Pump-dump (Tannor-Rice) control on displaced harmonic surfaces

1. Model and conventions

Two electronic states, g and e, share one vibrational coordinate q of mass M. The surfaces are parabolas of equal frequency ω:

V_g = ½Mω²q²,  V_e = E₀₀ + ½Mω²(q − d)².

The zero-point energies are equal, so E₀₀ is the gap between the lowest vibrational levels. Choose the direction of q so that d > 0, and put

x = q√(Mω/ħ),  b = d√(Mω/ħ).

The Huang-Rhys factor is S = b²/2. The relaxation energy is λ = Sħω = ½Mω²d². With the energy zero at the lowest level of g,

H_g = ½ħω[−∂ₓ² + x² − 1],
H_e = E₀₀ + ½ħω[−∂ₓ² + (x − b)² − 1].  (1)

Their difference is the gap operator

U = H_e − H_g = E₀₀ + λ − ħωbx.  (2)

H_g has the normalised Hermite functions χₙ(x) as eigenfunctions, with energies nħω. Its lowering operator is a = (x + ∂ₓ)/√2, and H_g = ħωa†a. The coherent state

|α⟩ = exp(−|α|²/2) Σₙ αⁿχₙ/√(n!)  (3)

is the normalised eigenstate of a with eigenvalue α, unique up to a phase.

The system starts on g in χ₀. A pump pulse centred at time 0 transfers amplitude to e. A dump pulse centred at time t transfers part of it back. Write φ = ωt and T = 2π/ω.

2. Action of a short pulse

Take a transition dipole independent of q (Condon premise), the rotating-wave form of the coupling, and pulses that do not overlap. With s the time from the centre of a pulse,

W(s) = −½ħθ f(s) [exp(−iΩs)|e⟩⟨g| + exp(iΩs)|g⟩⟨e|].

Here θ ≪ 1 is the pulse area, Ω the carrier frequency, and f a Gaussian of unit area and standard deviation τ.

Let ψ be the normalised packet on e, propagated freely to the centre of the dump. First-order perturbation theory gives the amplitude placed on g, referred to the same instant:

ψ_g = (iθ/2) ∫ f(s) exp(iH_g s/ħ) exp[−i(H_e − ħΩ)s/ħ] ψ ds.

Put D = U − ħΩ, so that H_e − ħΩ = H_g + D. The product of the two exponentials is

1 − iDs/ħ − (s²/2ħ²)(D² − [H_g, D]) + O(s³).

Odd powers of s integrate to zero, hence

ψ_g = (iθ/2) {1 − (τ²/2ħ²)(D² − [H_g, D]) + O(τ⁴)} ψ.  (4)

The impulsive limit keeps the leading term: the packet changes surface with its shape intact. The same formula holds for the pump, with g and e exchanged and Ω replaced by −Ω.

The commutator in (4) is anti-Hermitian, so it drops out of the norm at order τ². The dump yield is

Y = (θ²/4) {1 − (τ²/ħ²)[(⟨U⟩ − ħΩ)² + σ²] + O(τ⁴)},  (5)

where ⟨U⟩ and σ² are the mean and variance of U in ψ. Define the resonant dump energy as the photon energy that maximises Y through order τ². By (5),

E_res = ⟨U⟩.  (6)

For impulsive pulses of areas θ₁ and θ₂, the pumped-and-dumped amplitude just after the dump is −(θ₁θ₂/4)ψ, with

ψ = exp(−iH_e t/ħ)χ₀ = exp(−iE₀₀t/ħ) u(x, φ).  (7)

Surface g also keeps untransferred amplitude in χ₀. Below, "dumped state" means the normalised function u of the transferred part. Each route finds u, its mean quantum number n̄ = ⟨a†a⟩ on g, and ⟨U⟩.

3. Route 1: a moving Gaussian in coordinate space

Step 1. Equation of motion. By (1) and (7),

i∂u/∂φ = ½[−∂ₓ² + (x − b)² − 1]u,  u(x, 0) = π^(−1/4) exp(−x²/2).  (8)

Try a Gaussian of fixed width with real centre X(φ), momentum P(φ) and phase γ(φ):

u = π^(−1/4) exp(−y²/2 + iPy + iγ),  y = x − X.  (9)

The initial condition is X = P = γ = 0.

Step 2. Substitute. With primes for d/dφ, the two sides of (8), divided by u, are

left:  iX′y − P′y + PX′ − γ′,
right:  iPy + (X − b)y + ½P² + ½(X − b)².

On the right, the term −½y² from the kinetic energy has cancelled the term ½y² from the potential. Match the imaginary and real coefficients of y, then the constants:

X′ = P,  P′ = −(X − b),  γ′ = ½[P² − (X − b)²].

The first two are Hamilton's equations for an oscillator centred at b.

Step 3. Integrate from the initial values:

X = b(1 − cos φ),  P = b sin φ.  (10)

Then γ′ = −S cos 2φ, so γ = −½S sin 2φ. The trial function satisfies (8) and its initial condition. By uniqueness of unitary evolution it is the solution.

Step 4. Identify the state on g. From (9), ∂ₓu = (−y + iP)u. Therefore

au = [(X + iP)/√2] u.

So u is a coherent state of the ground surface, with

α = (X + iP)/√2 = √S [1 − exp(−iφ)],

n̄ = |α|² = ½(X² + P²) = S[(1 − cos φ)² + sin²φ] = 2S(1 − cos φ).  (11)

Step 5. Resonance. The density |u|² = exp(−y²)/√π has mean position X and variance ½. The gap (2) is linear in x, so its mean is its value at X. With ħωb² = 2λ,

E_res = E₀₀ + λ − 2λ(1 − cos φ) = E₀₀ − λ + 2λ cos φ.  (12)

Its variance is σ² = ½(ħωb)² = S(ħω)², independent of the delay.

4. Route 2: a sum over vibrational levels

Step 1. Stationary states. The eigenfunctions of H_e are χᵥ(x − b), with energies E₀₀ + vħω. Define the real Franck-Condon amplitudes

Fₙᵥ = ∫ χₙ(x) χᵥ(x − b) dx.

The pump prepares level v with amplitude F₀ᵥ. The delay multiplies this by exp(−ivφ). The dump carries level v to level n of g with amplitude Fₙᵥ. By completeness,

u = Σₙ Aₙχₙ,  Aₙ = Σᵥ Fₙᵥ exp(−ivφ) F₀ᵥ.  (13)

The delay thus sets the relative phases of the paths 0 → v → n.

Step 2. Generate all overlaps at once. The generating function of the Hermite functions, valid for complex z, is

G(x, z) = Σₙ χₙ(x) zⁿ/√(n!) = π^(−1/4) exp(−x²/2 + √2 zx − z²/2).  (14)

The product G(x, z)G(x − b, w) has the prefactor 1/√π and the exponent

−x² + kx − b²/2 − √2 wb − (z² + w²)/2,  k = b + √2(z + w).

Use ∫ exp(−x² + kx) dx = √π exp(k²/4). The terms in z² and w² cancel, and b/√2 = √S, which leaves

Σₙ Σᵥ Fₙᵥ zⁿwᵛ/√(n! v!) = exp[−S/2 + √S(z − w) + zw].  (15)

Step 3. Pump. Set z = 0 and compare powers of w:

F₀ᵥ = exp(−S/2) (−√S)ᵛ/√(v!).  (16)

The populations F₀ᵥ² = exp(−S)Sᵛ/v! form a Poisson distribution of mean S.

Step 4. Dump. Insert (16) in (13):

Aₙ = exp(−S/2) Σᵥ Fₙᵥ wᵛ/√(v!),  with w = −√S exp(−iφ).

Multiply by zⁿ/√(n!) and sum over n. The double sum is (15) at this value of w:

Σₙ Aₙzⁿ/√(n!) = exp{−S[1 − exp(−iφ)]} exp{z√S[1 − exp(−iφ)]}.

Name the coefficient of z in the last exponent α = √S[1 − exp(−iφ)]. Its squared modulus is 2S(1 − cos φ), so the first factor equals exp(−|α|²/2) exp(−iS sin φ). Comparing powers of z gives

Aₙ = exp(−iS sin φ) exp(−|α|²/2) αⁿ/√(n!).  (17)

By (3), u = exp(−iS sin φ)|α⟩. The level populations on g are again a Poisson distribution:

|Aₙ|² = exp(−n̄) n̄ⁿ/n!,  n̄ = 2S(1 − cos φ).  (18)

Step 5. Resonance by energy balance. Write (6) as ⟨H_e⟩ − ⟨H_g⟩ and evaluate each term in its own eigenbasis. From (16), ⟨H_e⟩ = E₀₀ + Sħω at every delay. From (18), ⟨H_g⟩ = n̄ħω. Hence

E_res = E₀₀ + ħω(S − n̄) = E₀₀ − λ + 2λ cos φ.  (19)

5. Result

The routes agree on α, n̄ and E_res. They also agree on the phase. Equations (3) and (14) give

|α⟩ = exp(−|α|²/2) G(x, α) = π^(−1/4) exp(−y²/2 + iPy + iXP/2).

The Gaussian (9) is therefore exp[i(γ − XP/2)]|α⟩. By (10), γ − XP/2 = −S sin φ, as in (17).

An impulsive pump and a dump at delay t leave the transferred amplitude in a ground-surface coherent state with

n̄(t) = 2S(1 − cos ωt),
E_res(t) = E₀₀ − λ + 2λ cos ωt.

Consequences:

• At t = 0 the formula gives E₀₀ + λ, the mean gap in χ₀. This is the resonant pump energy.

• At t = T/2 the packet is at its far turning point, q = 2d, with P = 0. The mean quantum number has its maximum 4S, and E_res has its minimum E₀₀ − 3λ.

• At t = T, α = 0 and the dump returns the packet to χ₀.

• Delays t and T − t give the same n̄ and E_res but opposite momenta, so their values of α are complex conjugates.

• E_res is positive at every delay if and only if E₀₀ > 3λ.

6. What each route assumes

Both routes. There is one undamped harmonic mode, with the same mass and frequency on both surfaces. The light is the sole coupling between g and e. The initial state is χ₀, which corresponds to zero temperature. The pulses obey the premises of section 2: constant dipole, θ ≪ 1, t ≫ τ, and the rotating-wave form, taken for Ωτ ≫ 1 with Ω > 0.

The impulsive premise can be made quantitative. For a resonant dump, D = −ħωby and [H_g, D] = (ħω)²b∂ₓ. Then

(D² − [H_g, D])u = (ħω)²(b²y² + by − ibP)u.

With ⟨y²⟩ = ½, ⟨y³⟩ = 0 and ⟨y⁴⟩ = ¾, the norm of the τ² term in (4), relative to the leading term, is

ε = ½(ωτ)² √(3S² + S + 4S² sin²φ) ≤ ½(ωτ)² √(7S² + S).  (20)

For the resonant pump the commutator enters with the opposite sign and P = 0, which gives the value of (20) at φ = 0. For resonant pulses the impulsive premise is ε ≪ 1 together with (ωτ)² ≪ 1. For S ≥ 1 the two conditions amount to S(ωτ)² ≪ 1.

Route 1. It needs a Gaussian initial state whose width matches the curvature of the excited surface. If that curvature were κ times the ground-state curvature, step 2 would leave a term ½(κ − 1)y² with no partner, and the fixed-width form (9) would not solve the equation for κ ≠ 1. It also uses the linearity of U in x, which turns the mean gap into the gap at the packet centre. It uses neither the eigenfunctions of H_e nor any overlap integral.

Route 2. It needs the completeness of both sets of eigenfunctions and the equal spacing of the excited levels. Equal spacing makes the phase factors the powers of one number, exp(−iφ), which can be absorbed into w. Equal frequencies enter through the use of the same function G for both surfaces in (15). No trial shape or trajectory is assumed.

The energy balance of route 2 rests on conservation of ⟨H_e⟩ between the pulses and on ⟨H_g⟩ = 0 in the initial state. For impulsive Condon transfer between surfaces of any shape it therefore gives

E_res(0) − E_res(t) = ⟨H_g⟩.

The vibrational energy of the dumped state is the resonant pump energy minus the resonant dump energy.

7. Example: breathing mode of a model vacancy in a gate oxide

Model an oxygen vacancy as two localised electronic states coupled to one breathing mode of the neighbouring atoms. All parameters are assumed, and the results are those of the model: ħω = 25 meV, S = 8, E₀₀ = 3 eV, M = 64 amu and τ = 2 fs.

Then λ = 0.200 eV, d = 0.204 Å and T = 165 fs. The pump is resonant at 3.20 eV, and the gap has a spread σ = 70.7 meV. Equations (11) and (12) give:

t = T/8 = 20.7 fs:  n̄ = 4.69,  E_res = 3.08 eV
t = T/4 = 41.4 fs:  n̄ = 16,  E_res = 2.80 eV
t = 3T/8 = 62.0 fs:  n̄ = 27.3,  E_res = 2.52 eV
t = T/2 = 82.7 fs:  n̄ = 32,  E_res = 2.40 eV

The condition E₀₀ > 3λ holds. For resonant pulses Ωτ is at least 7.29, and the shortest listed delay is 10.3 times τ. With ωτ = 0.076, the bound (20) is ε ≤ 0.062. By (5), the resonant yield through order τ² is 1 − S(ωτ)² = 0.954 times the impulsive value θ²/4.

Compared with the resonant pump energy of 3.20 eV, the resonant dump energy (12) is lower by n̄ħω, as the plot shows over one period for ħω = 25 meV, S = 8 and E₀₀ = 3 eV. It falls to 2.40 eV at t = T/2 and returns to the pump energy at t = T. The curves E_res ± σ mark the spread of the gap, which stays at σ = 70.7 meV for every delay and is small beside this swing.

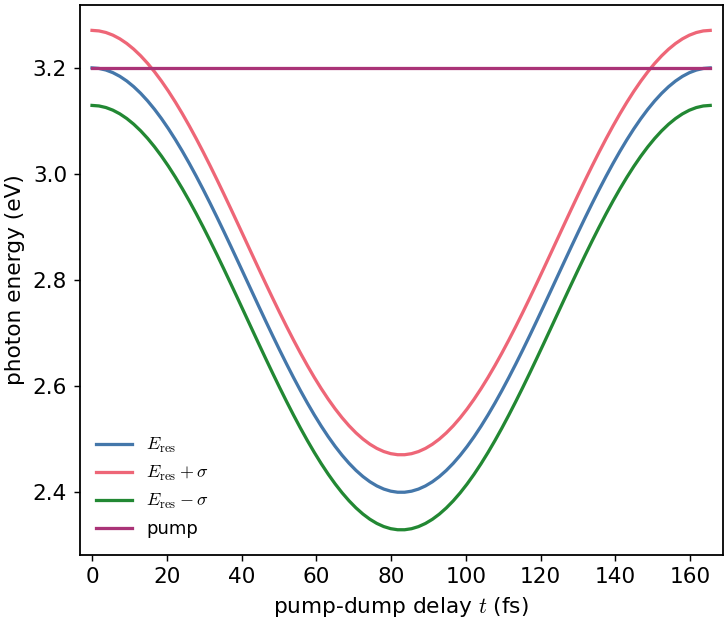

At half a period the dumped state carries 4λ = 0.800 eV of vibrational energy. A dump left at the pump energy would be detuned by the same amount. Since 4λτ/ħ = 2.43 exceeds 1, that pulse would violate the impulsive premise, so the carrier has to be shifted towards 2.40 eV.